Dear colleague,

Launch aluminium atoms with energy $E_0$ = 5 eV into argon and follow each for a fixed path $s$, measured along its trajectory, of 0.5 mean free paths $\lambda$. How do the mean energy and its spread respond if you (a) double $E_0$, (b) double the gas density, (c) raise the density eightfold, or replace argon by (d) krypton or (e) neon at unchanged $s/\lambda$?

**The model.** An atom of mass $m$ makes independent, elastic, classical hard-sphere collisions with gas atoms of mass $M$ at rest. For number density $N$ and contact distance $d$, $\lambda=1/(N\pi d^2)$ is independent of energy, so the number of collisions $k$ is Poisson distributed with mean $n=s/\lambda$.

A deflection $\theta$ in the centre-of-mass frame multiplies the energy by

$$f=\frac{m^2+M^2+2mM\cos\theta}{(m+M)^2}=1-Lu,\qquad L=\frac{4mM}{(m+M)^2},$$

with $u=\sin^2(\theta/2)$. At impact parameter $b$, $u=1-b^2/d^2$, which is uniform on $[0,1]$. Hence $\langle f\rangle=1-L/2$ and $\langle f^2\rangle=1-L+L^2/3$. Averaging over all atoms, unscattered ones included,

$$\langle E^j\rangle=E_0^j\sum_{k=0}^\infty\frac{e^{-n}n^k}{k!}\langle f^j\rangle^k=E_0^j\,e^{-n(1-\langle f^j\rangle)}.$$

The mean, the relative variance $r$ and the standard deviation $\sigma$ follow:

$$\langle E\rangle=E_0e^{-nL/2},\qquad r=\frac{\sigma^2}{\langle E\rangle^2}=e^{nL^2/3}-1,$$

$$\sigma^2=E_0^2\left[e^{-n(L-L^2/3)}-e^{-nL}\right].$$

**Predictions.**

*Launch energy.* Collisions remove fractions of the energy, and neither $n$ nor $L$ contains $E_0$. In (a), therefore, $\langle E\rangle$ and $\sigma$ double while $r$ stays put.

*Density.* More collisions lower the mean and raise $r$. Doubling $n$ squares both $\langle E\rangle/E_0$ and $1+r$; case (c) raises them to the eighth power. The absolute width vanishes both at $n=0$ and as $n\to\infty$. Setting $\partial\sigma^2/\partial n=0$ locates its single maximum at

$$n_*=-\frac{3}{L^2}\ln\left(1-\frac L3\right),$$

which is 1.25 for argon. Case (b) stays below $n_*$, so $\sigma$ grows. Case (c) passes the maximum, so its sign needs the numbers.

*Gas.* Since $L=1/\cosh^2[\tfrac12\ln(M/m)]$, energy transfer increases as the ratio of heavier to lighter mass approaches one. With masses of 26.98 amu (Al), 20.18 amu (Ne), 39.95 amu (Ar) and 83.80 amu (Kr), this ratio is 1.34 for neon, 1.48 for argon and 3.11 for krypton. Krypton thus raises the mean and lowers $r$; neon does the opposite. For the width,

$$\frac{\partial\sigma^2}{\partial L}=nE_0^2e^{-nL}\left[1-\left(1-\frac{2L}{3}\right)e^{nL^2/3}\right].$$

Because $1-2L/3<e^{-2L/3}$, this is positive for $0<nL\le2$, which covers all three gases at your path. Krypton narrows the distribution and neon widens it.

**Calculation.** Percentage changes refer to the first row.

| Case | $n$ | $L$ | $\langle E\rangle$ (eV) | Change (%) | $r$ | $\sigma$ (eV) | Change (%) |
|---|---|---|---|---|---|---|---|
| Argon | 0.5 | 0.962 | 3.93 | 0 | 0.167 | 1.61 | 0 |
| (a) $2E_0$ | 0.5 | 0.962 | 7.86 | +100.0 | 0.167 | 3.21 | +100.0 |
| (b) $2N$ | 1.0 | 0.962 | 3.09 | -21.4 | 0.362 | 1.86 | +15.7 |
| (c) $8N$ | 4.0 | 0.962 | 0.729 | -81.4 | 2.44 | 1.14 | -29.1 |
| (d) Krypton | 0.5 | 0.737 | 4.16 | +5.8 | 0.0947 | 1.28 | -20.3 |
| (e) Neon | 0.5 | 0.979 | 3.91 | -0.4 | 0.173 | 1.63 | +1.5 |

The table settles case (c): at eightfold density your atoms have a smaller spread in electronvolts than at the start, although their spread relative to the mean is larger.

As the mean number of collisions $n$ grows at fixed $E_0$ = 5 eV, the width $\sigma$, plotted for all three gases, first rises and then falls. The points on the argon curve mark, from left to right, your starting case, case (b) just short of the maximum at $n_*$ = 1.25, and case (c) far beyond it. Neon stays close to argon throughout, while krypton gives the narrowest distribution at your path but the widest at large $n$.

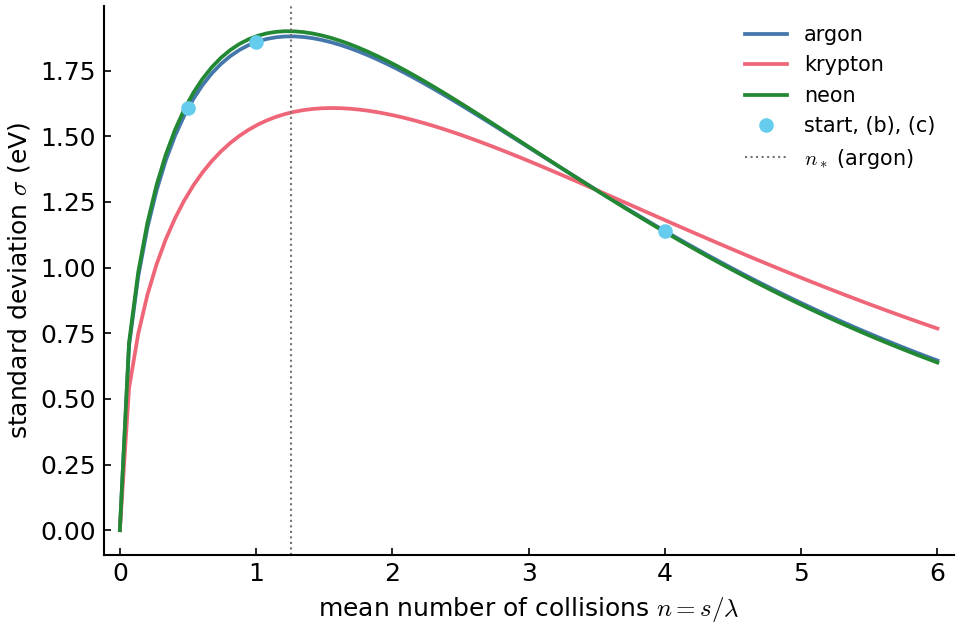

